# A hydrogen front under a blocked gate

## The problem

**Student:** A gate 10 µm wide sits on 5 nm of oxide, and its nitride cap blocks hydrogen. The wafer is annealed in hydrogen at 400 °C. How do the interface defects under the middle of the gate get passivated?

**Lecturer:** From the sides. Take the capped gate above and the silicon below as impermeable. Hydrogen then enters the oxide at the two long edges of the gate and spreads laterally. Let $x$ be the distance from one edge, $d$ the oxide thickness, $D$ the diffusivity of H$_2$ in the oxide, and $C(x,t)$ the H$_2$ concentration averaged over the thickness. The edge is held at $C_0$. The interface carries $N$ defects per area, and each defect uses up $m$ molecules.

**Student:** Can $m$ be a fraction?

**Lecturer:** Yes. If both atoms of a molecule end up on defects, one molecule serves two defects and $m=1/2$. If one atom binds and the other is lost, $m=1$.

**Student:** And what does "fast reaction" mean here?

**Lecturer:** That dissolved hydrogen and bare defects do not coexist. There is a front at $x=L(t)$. Behind it every defect is passivated. Ahead of it every defect is bare and $C=0$. At $t=0$ the oxide holds no hydrogen, all defects are bare, and $L=0$. The claim is

$$L=\sqrt{\frac{2DC_0d\,t}{mN}}\qquad\text{for}\qquad S\equiv\frac{C_0d}{mN}\ll 1 .$$

**Student:** What does $S$ compare?

**Lecturer:** Per unit area, $C_0d$ is the hydrogen that the oxide dissolves when filled to the edge concentration, and $mN$ is the hydrogen that the defects consume. Small $S$ means that the defects take far more than the oxide stores.

**Student:** I could get a formula on one line. The flux is about $DC_0d/L$, the time is $t$, the demand is $mNL$. That gives $L^2=DC_0dt/(mN)$, without your 2.

**Lecturer:** Your line applies the flux at the final $L$ to the whole anneal. While the front was closer to the edge, the gradient was steeper and the flux larger. The factor has to come from a calculation that follows the front through time, so here are two.

## First derivation: the similarity solution

**Lecturer:** Behind the front nothing reacts any more, so hydrogen merely diffuses:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad 0<x<L(t),\qquad C(0,t)=C_0,\quad C(L,t)=0 .$$

One more condition fixes the motion of the front. Per unit length of gate edge, an advance $\mathrm dL$ passivates $N\,\mathrm dL$ defects and uses $mN\,\mathrm dL$ molecules. The flux that arrives must supply them:

$$mN\frac{\mathrm dL}{\mathrm dt}=-Dd\,\frac{\partial C}{\partial x}\bigg|_{x=L^-}.$$

**Student:** The newly covered strip of oxide must also be filled with dissolved hydrogen. Where is that term?

**Lecturer:** It would be $C(L,t)\,d\,\mathrm dL$, and $C(L,t)=0$. The filling behind the front is in the diffusion equation, through $\partial C/\partial t$.

**Student:** Now you will say that the profile is a straight line.

**Lecturer:** No, I will solve for it. Stretch $x$ by a factor $a$ and $t$ by $a^2$. The diffusion equation and the edge condition keep their form, and both sides of the front condition are divided by $a$. The problem is therefore unchanged. This is a one-phase Stefan problem, whose solution for these data is unique, so the stretched solution is the original one: $L(a^2t)=aL(t)$. Hence $L$ grows as $\sqrt t$, and I can write

$$L=2\lambda\sqrt{Dt},\qquad C=C_0f(\xi),\qquad \xi=\frac{x}{2\sqrt{Dt}},$$

with a constant $\lambda$ still to be found. The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{C_0\,\xi f'}{2t},\qquad \frac{\partial^2C}{\partial x^2}=\frac{C_0f''}{4Dt},$$

so the diffusion equation becomes $f''=-2\xi f'$. One integration gives $f'\propto e^{-\xi^2}$, and a second gives an error function. With $f(0)=1$ and $f(\lambda)=0$,

$$C=C_0\left[1-\frac{\operatorname{erf}\xi}{\operatorname{erf}\lambda}\right].$$

**Student:** That meets the two boundary values for any $\lambda$.

**Lecturer:** So the front condition must select it. Since $\mathrm d(\operatorname{erf}\xi)/\mathrm d\xi=2e^{-\xi^2}/\sqrt\pi$, the flux at the front is

$$-Dd\,\frac{\partial C}{\partial x}\bigg|_{L^-}=C_0d\,\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.$$

The demand is $mN\,\mathrm dL/\mathrm dt=mN\lambda\sqrt{D/t}$. Equate the two. The factor $\sqrt{D/t}$ cancels, and

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_0d}{mN}=S .$$

**Student:** Could several values of $\lambda$ satisfy this?

**Lecturer:** For $\lambda>0$ the left side is a product of positive increasing functions. It rises continuously from zero without bound, so each $S>0$ has one root, and the root goes to zero with $S$.

Now take $S\ll1$. From $\operatorname{erf}\lambda=(2/\sqrt\pi)(\lambda-\lambda^3/3+\dots)$ and $e^{\lambda^2}=1+\lambda^2+\dots$,

$$S=2\lambda^2\left(1+\lambda^2+\dots\right)\left(1-\tfrac13\lambda^2+\dots\right)=2\lambda^2+\tfrac43\lambda^4+\dots$$

Invert the series. To leading order $\lambda^2=S/2$. Put this into the quartic term, which becomes $S^2/3$, and

$$2\lambda^2=S-\tfrac13S^2+\dots$$

Therefore

$$L^2=4\lambda^2Dt=2SDt\left(1-\tfrac13S+\dots\right).$$

With $S=C_0d/(mN)$ the leading term is

$$L^2=\frac{2DC_0d\,t}{mN}.$$

**Student:** And the straight line?

**Lecturer:** It comes out as a result. At a fixed fraction $x/L$ we have $\xi=\lambda x/L$. As $\lambda\to0$, the ratio $\operatorname{erf}(\lambda x/L)/\operatorname{erf}\lambda$ tends to $x/L$, so $C\to C_0(1-x/L)$. The flux is then $DC_0d/L$, which is your flux. But it must be used at each moment:

$$mN\,L\,\frac{\mathrm dL}{\mathrm dt}=DC_0d\quad\Longrightarrow\quad \tfrac12mNL^2=DC_0d\,t .$$

The integral of $L\,\mathrm dL$ supplies the factor that your line lacked.

## Second derivation: counting hydrogen by distance

**Student:** I would trust the factor more if it came without error functions.

**Lecturer:** Then forget the profile and the flux at the front. Let $p(x,t)$ be the passivated fraction of the defects at $x$. Per unit edge length, count all hydrogen beyond a fixed position $x$, up to the middle of a gate of width $w$, both dissolved and used:

$$Q(x,t)=\int_x^{w/2}\left[C(x',t)\,d+mN\,p(x',t)\right]\mathrm dx'.$$

The reaction moves hydrogen from the first term to the second and leaves the sum unchanged. Before the fronts from the two edges meet, no hydrogen has reached the middle. So $Q$ grows by what crosses $x$:

$$\frac{\partial Q}{\partial t}=-Dd\,\frac{\partial C}{\partial x}.$$

**Student:** That is a separate equation for each $x$, and you do not know the gradient at any of them.

**Lecturer:** I need its sum over all $x$. Integrate from the edge to the middle:

$$\frac{\mathrm d}{\mathrm dt}\int_0^{w/2}Q\,\mathrm dx=Dd\left[C(0,t)-C(w/2,t)\right]=DC_0d .$$

The shape of the profile has dropped out, because the integral of a gradient depends on the end values alone.

**Student:** But $C$ has a kink at the front, where the gradient jumps.

**Lecturer:** $C$ is continuous there, and a jump of the gradient at one point does not change the integral. I have not used a second derivative across the front.

Next, the left side. Hydrogen at position $x'$ is counted in $Q(x,t)$ for every $x$ between 0 and $x'$, so it enters the integral with weight $x'$. Interchanging the order of integration says the same:

$$\int_0^{w/2}Q\,\mathrm dx=\int_0^{w/2}x'\left[C\,d+mN\,p\right]\mathrm dx'.$$

This is zero at $t=0$ and grows at the constant rate $DC_0d$. Hence

$$\int_0^{w/2}x\left[C\,d+mN\,p\right]\mathrm dx=DC_0d\,t .$$

**Student:** Where does fast reaction enter?

**Lecturer:** Here. It makes $p=1$ for $x<L$, and $p=0$ and $C=0$ for $x>L$. The defect term becomes $mN\int_0^Lx\,\mathrm dx=mNL^2/2$, and

$$\tfrac12mNL^2+d\int_0^Lx\,C\,\mathrm dx=DC_0d\,t .$$

**Student:** You still have $C$ under an integral. So you need the profile after all.

**Lecturer:** I need bounds on it. By the maximum principle for the diffusion equation, $C$ behind the front lies between the values imposed at its ends, $0\le C\le C_0$. The remaining integral then lies between 0 and $C_0L^2/2$, which gives

$$\tfrac12mNL^2\;\le\;DC_0d\,t\;\le\;\tfrac12\left(mN+C_0d\right)L^2 .$$

Solve each inequality for $L^2$ and use $S$:

$$\frac{1}{1+S}\,\frac{2DC_0d\,t}{mN}\;\le\;L^2\;\le\;\frac{2DC_0d\,t}{mN}.$$

For $S\to0$ the two bounds close on the stated result.

**Student:** Do the two routes also agree beyond the leading term? That would catch a slip.

**Lecturer:** Put the straight profile into the balance. Then $\int_0^LxC\,\mathrm dx=C_0L^2/6$, and

$$L^2=\frac{2SDt}{1+S/3}=2SDt\left(1-\tfrac13S+\dots\right).$$

The profile differs from the straight line by a relative amount of order $\lambda^2$, hence of order $S$. Its integral is already multiplied by $S$ in the balance, so the difference enters at order $S^2$. The first correction agrees with the similarity solution.

Bounding $C$ and then inserting the straight profile gave three expressions for $L^2$, which are plotted here with the similarity solution against $S$. Each is divided by the small-$S$ result $2SDt$, so that the curves depend on $S$ alone. The similarity solution stays between the bounds, which close as $S$ becomes small, and the straight profile follows it closely until $S$ is no longer small.

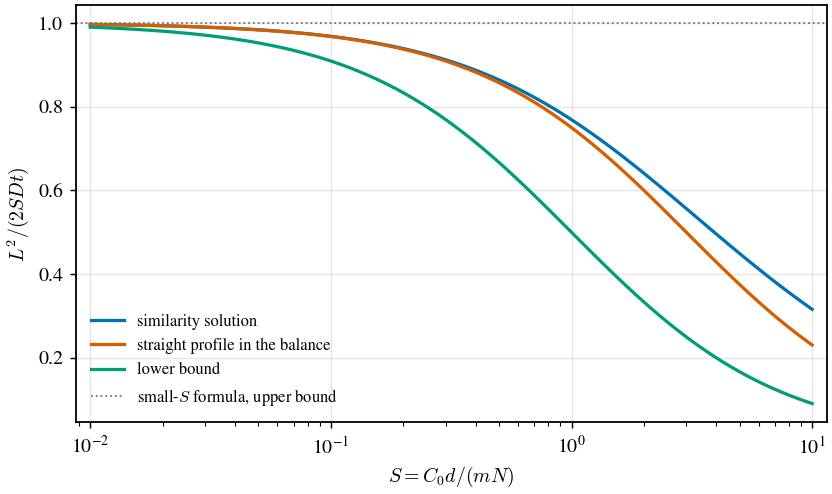

## The gate in numbers

**Student:** Let us see it for the 10 µm gate.

**Lecturer:** I need a model. At 400 °C assume $D$ = 10⁻⁷ cm$^2$/s, $C_0$ = 10¹⁷ cm$^{-3}$, $N$ = 2 × 10¹² cm$^{-2}$ and $m$ = 0.5. The numbers that follow belong to this model. It has $S$ = 0.0500, and the root of the similarity equation is $\lambda$ = 0.157.

After 10 s, the front position measured from each edge is:

| Expression | $L$ in µm |
|---|---|
| Lower bound, second derivation | 3.086 |
| Similarity solution with the root $\lambda$ | 3.136 |
| Formula for small $S$, also the upper bound | 3.162 |

**Student:** The similarity value lies between the bounds, as it should. How much of the gate is still bare?

**Lecturer:** Two fronts have each covered $L$, so the bare fraction is $1-2L/w$. With the formula for small $S$ this is 0.368.

**Student:** And when is the whole gate done?

**Lecturer:** When the fronts meet, at $L=w/2$. Solving the formula for time,

$$t_{\text{full}}=\frac{mN\,w^2}{8DC_0d},$$

which is 25 s here. The similarity solution gives 25.4 s. Doubling the gate width multiplies $t_{\text{full}}$ by four.

**Student:** So a thicker oxide would slow it down, as there is more to fill?

**Lecturer:** The reverse, at fixed $D$, $C_0$, $m$ and $N$ and with $S$ still small. The thickness widens the channel that carries hydrogen to the front, while the number of defects stays the same. Hence $t_{\text{full}}\propto1/d$.

## What each route assumes

**Student:** Which assumptions do the routes share?

**Lecturer:** These belong to both:

- The gate edges are long and straight, and hydrogen enters through them alone.
- $D$, $N$ and $m$ are constant. The defects are the sole sink, and they do not release hydrogen during the anneal.
- The oxide starts without hydrogen, and all defects start bare.
- The reaction is fast enough for the zone where hydrogen and bare defects coexist to be treated as a line.
- The two fronts have not yet met.

**Student:** And what does the similarity route need in addition?

**Lecturer:** A constant $C_0$, since an edge concentration with its own time scale would break the stretching argument. It also uses the uniqueness of the Stefan solution. It does not need small $S$ until the series. Before that, the equation for $\lambda$ holds for any positive $S$. In return it delivers the profile and the coefficient of the first correction.

**Student:** And the counting route?

**Lecturer:** It needs conservation, Fick's law and the bounds on $C$. It uses neither a similarity form nor a separate flux condition at the front. Small $S$ enters at the end, to close the gap between the bounds.

**Student:** Would it survive a changing edge concentration?

**Lecturer:** Yes. Let the edge follow $C_{\text e}(t)\ge0$ with maximum $C_{\text m}$. The sum over $x$ then grows at the rate $DdC_{\text e}(t)$, and $C\le C_{\text m}$. The same steps give

$$\tfrac12mNL^2\;\le\;Dd\int_0^tC_{\text e}(t')\,\mathrm dt'\;\le\;\tfrac12\left(mN+C_{\text m}d\right)L^2 .$$

For $C_{\text m}d\ll mN$ the product $C_0t$ in the formula is replaced by the time integral of the edge concentration. With $C_{\text e}=C_0$ throughout, this returns $L=\sqrt{2DC_0d\,t/(mN)}$.